\section*{Electrostatic frequency shift of a spherical tip near a conductor}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The tip is a conducting sphere of radius $R$. The sample is a conducting half-space with a plane surface. The space between them is vacuum. The tip cone and the cantilever carry no charge in this model.
\item $z$ is the equilibrium gap between the sphere's lowest point and the plane, with $z\ll R$. A positive force $F$ points away from the sample.
\item $V$ is the constant voltage of the tip relative to the sample. Both work functions, $W_t$ and $W_s$, are uniform.
\item The charges follow the tip motion quasi-statically.
\item The cantilever is a one-mode oscillator of stiffness $k$, effective mass $m$ and free frequency $f_0=\sqrt{k/m}/(2\pi)$. Its displacement $u$ from equilibrium satisfies $|u|\ll z$. Damping is left out.
\item The electrostatic force is the sole gap-dependent tip--sample force, and its gradient is much smaller than $k$.
\end{itemize}

\subsection*{2. Voltage across the gap}

The Fermi levels differ by $E_{F,t}-E_{F,s}=-eV$, where $e>0$. The electron energy just outside each surface is $E_F+W=-e\phi$, with $\phi$ the electrostatic potential there. Subtraction gives the potential difference that produces the field:
\begin{equation}
U=\phi_t-\phi_s=V-V_{\mathrm{cpd}},\qquad
V_{\mathrm{cpd}}=\frac{W_t-W_s}{e}.
\end{equation}

\subsection*{3. Capacitance from image charges}

Put the plane at height $0$ and potential $0$. The sphere's centre is at height $d=R+z$. Define $\alpha>0$ by
\begin{equation}
\cosh\alpha=1+\frac{z}{R},\qquad d=R\cosh\alpha .
\end{equation}

Start with $q_1=4\pi\varepsilon_0RU$ at the centre, $x_1=d$. Alone, it puts the sphere at potential $U$. Each charge $q_n$ at height $x_n$ needs a mirror charge $-q_n$ at $-x_n$ to keep the plane at zero. The mirror charge lies a distance $d+x_n$ from the centre. Its potential on the sphere is cancelled by a Kelvin image inside the sphere:
\begin{equation}
q_{n+1}=q_n\frac{R}{d+x_n},\qquad
x_{n+1}=d-\frac{R^2}{d+x_n}.
\end{equation}
The solution is
\begin{equation}
q_n=q_1\frac{\sinh\alpha}{\sinh n\alpha},\qquad
x_n=R\sinh\alpha\,\coth n\alpha .
\end{equation}
It has the right start at $n=1$. The addition theorem gives
\begin{equation}
d+x_n=R\,\frac{\sinh[(n+1)\alpha]}{\sinh n\alpha},
\end{equation}
which reproduces the recursion for $q_{n+1}$. The same theorem, applied to $\sinh n\alpha=\sinh[(n+1)\alpha-\alpha]$, reproduces that for $x_{n+1}$.

The $q_n$ decay exponentially, so the sum converges. The boundary values are met, and the uniqueness theorem identifies this potential as the solution outside the sphere and above the plane. By Gauss's law the sphere carries $Q=\sum_n q_n$. Hence
\begin{equation}
C=\frac{Q}{U}=4\pi\varepsilon_0R\,c(\alpha),\qquad
c(\alpha)=\sinh\alpha\sum_{n=1}^{\infty}\frac{1}{\sinh n\alpha}.
\end{equation}

\subsection*{4. Force at constant voltage}

The force is fixed by the instantaneous charges and positions. It can therefore be found from a virtual displacement at fixed $Q$, with field energy $Q^2/(2C)$:
\begin{equation}
F=-\left.\frac{\partial}{\partial z}\frac{Q^2}{2C}\right|_Q
=\frac{Q^2}{2C^2}\frac{dC}{dz}=\frac{U^2}{2}\frac{dC}{dz}.
\end{equation}
Since $U$ stays constant during the motion,
\begin{equation}
\frac{dF}{dz}=\frac{U^2}{2}\frac{d^2C}{dz^2}.
\end{equation}

\subsection*{5. Limit of a small gap}

As $z/R\to0$, $\alpha\to0$. Separate the singular part of the sum by writing
\begin{equation}
\frac1{\sinh x}=\frac{e^{-x}}{x}+h(x).
\end{equation}
The function $h$ is smooth on $x\ge0$, with $h(0)=1$, and it and its derivatives decay exponentially. With $\sum_{n\ge1} e^{-n\alpha}/n=-\ln(1-e^{-\alpha})$,
\begin{equation}
G(\alpha)\equiv\alpha\sum_{n=1}^{\infty}\frac1{\sinh n\alpha}
=L(\alpha)+H(\alpha),
\end{equation}
\begin{equation}
L=-\ln(1-e^{-\alpha}),\qquad H=\alpha\sum_{n=1}^{\infty}h(n\alpha).
\end{equation}

Primes on functions of $\alpha$ or $x$ denote derivatives. Direct differentiation of $L$ gives $\alpha L'\to-1$ and $\alpha^2L''\to1$. The derivatives of $H$ are Riemann sums with step $\alpha$:
\begin{equation}
\alpha H'=\alpha\sum_{n=1}^{\infty}(xh)'\big|_{x=n\alpha}
\to\int_0^\infty(xh)'\,dx=0,
\end{equation}
\begin{equation}
\alpha^2H''=\alpha\sum_{n=1}^{\infty}x(xh)''\big|_{x=n\alpha}
\to\int_0^\infty x(xh)''\,dx=0.
\end{equation}
The first integral vanishes because $xh$ is zero at both ends. The second vanishes after one integration by parts. Therefore $\alpha G'\to-1$ and $\alpha^2G''\to1$.

Now $c=(\sinh\alpha/\alpha)\,G$. The prefactor is $1+O(\alpha^2)$, and $G$ grows like $\ln(1/\alpha)$. Terms with derivatives of the prefactor thus vanish in the limit:
\begin{equation}
\alpha c'\to-1,\qquad \alpha^2c''\to1 .
\end{equation}

From $z=R(\cosh\alpha-1)$ follows $dz=R\sinh\alpha\,d\alpha$, so
\begin{equation}
z\frac{dc}{dz}=\frac{\cosh\alpha-1}{\sinh\alpha}\,c'
\to\frac{\alpha c'}{2}\to-\frac12,
\end{equation}
\begin{equation}
z^2\frac{d^2c}{dz^2}
=\frac{(\cosh\alpha-1)^2}{\sinh^2\alpha}
\left(c''-c'\coth\alpha\right)
\to\frac{1+1}{4}=\frac12 .
\end{equation}
Multiplication by $4\pi\varepsilon_0R\,U^2/2$ gives, to leading order in $z/R$,
\begin{equation}
F=-\frac{\pi\varepsilon_0RU^2}{z},\qquad
\frac{dF}{dz}=\frac{\pi\varepsilon_0RU^2}{z^2}.
\end{equation}
The force is attractive and weakens with distance, so its signed gradient is positive.

\subsection*{6. From gradient to frequency}

At equilibrium the static force is balanced by the static deflection. The motion about that point obeys
\begin{equation}
m\ddot u=-ku+F(z+u)-F(z).
\end{equation}
With $B=\pi\varepsilon_0RU^2$ and $F=-B/z$,
\begin{equation}
F(z+u)-F(z)=\frac{B}{z^2}\,\frac{u}{1+u/z}.
\end{equation}
For $|u|\ll z$ the last denominator becomes $1$, and the force difference becomes $(dF/dz)\,u$. The oscillator is then harmonic with stiffness $k-dF/dz$:
\begin{equation}
f=f_0\sqrt{1-\frac1k\frac{dF}{dz}} .
\end{equation}
Expansion to first order in $(dF/dz)/k$ gives $\Delta f=f-f_0=-(f_0/2k)\,dF/dz$, hence
\begin{equation}
\boxed{\;\Delta f=-\frac{\pi\varepsilon_0R\,f_0}{2kz^2}\,(V-V_{\mathrm{cpd}})^2\;}
\end{equation}
At fixed equilibrium gap, $\Delta f(V)$ is a downward parabola whose vertex lies at $V=V_{\mathrm{cpd}}$.

\subsection*{7. Illustration: diamond-coated tip above degenerate silicon}

The conducting diamond coating and the degenerate silicon are modelled as equipotential conductors. The tip radius is $R=$ 100 nm, the gap $z=$ 10 nm and the bias $V=$ 1 V. Assumed model parameters are $V_{\mathrm{cpd}}=$ 0.2 V, $k=$ 40 N/m, $f_0=$ 300 kHz and an oscillation amplitude of 0.5 nm.

The voltage across the gap is $U=$ 0.800 V. The force gradient is
\begin{equation}
\frac{dF}{dz}=\frac{\pi\varepsilon_0RU^2}{z^2},
\end{equation}
with the value 0.0178 N/m, less than a thousandth of $k$. The amplitude is 0.0500 of the gap. The boxed formula gives
\begin{center}
$\Delta f=$ −66.8 Hz.
\end{center}

Here $z/R=$ 0.100. The effect of this finite ratio follows from the full image sum of Section 3, with
\begin{equation}
\frac{d^2C}{dz^2}=\frac{4\pi\varepsilon_0}{R}\,
\frac{c''-c'\coth\alpha}{\sinh^2\alpha}
\end{equation}
inserted in $\Delta f=-(f_0/2k)(U^2/2)\,d^2C/dz^2$. This gives −64.5 Hz, which is 0.966 times the leading-order shift. Both values belong to the model with the assumed parameters.

The frequency shift from the full image sum is compared with the leading-order shift by plotting their ratio against the gap $z$, with $R=$ 100 nm held fixed; $U$, $k$ and $f_0$ cancel. The ratio is close to 1 at the smallest gaps and falls steadily as $z$ approaches $R$, so the boxed formula increasingly overestimates the size of the shift.

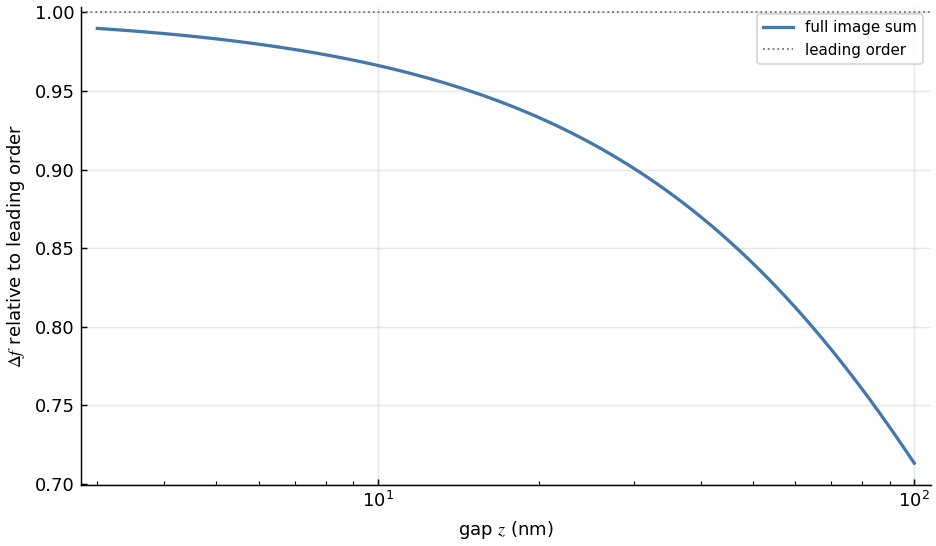

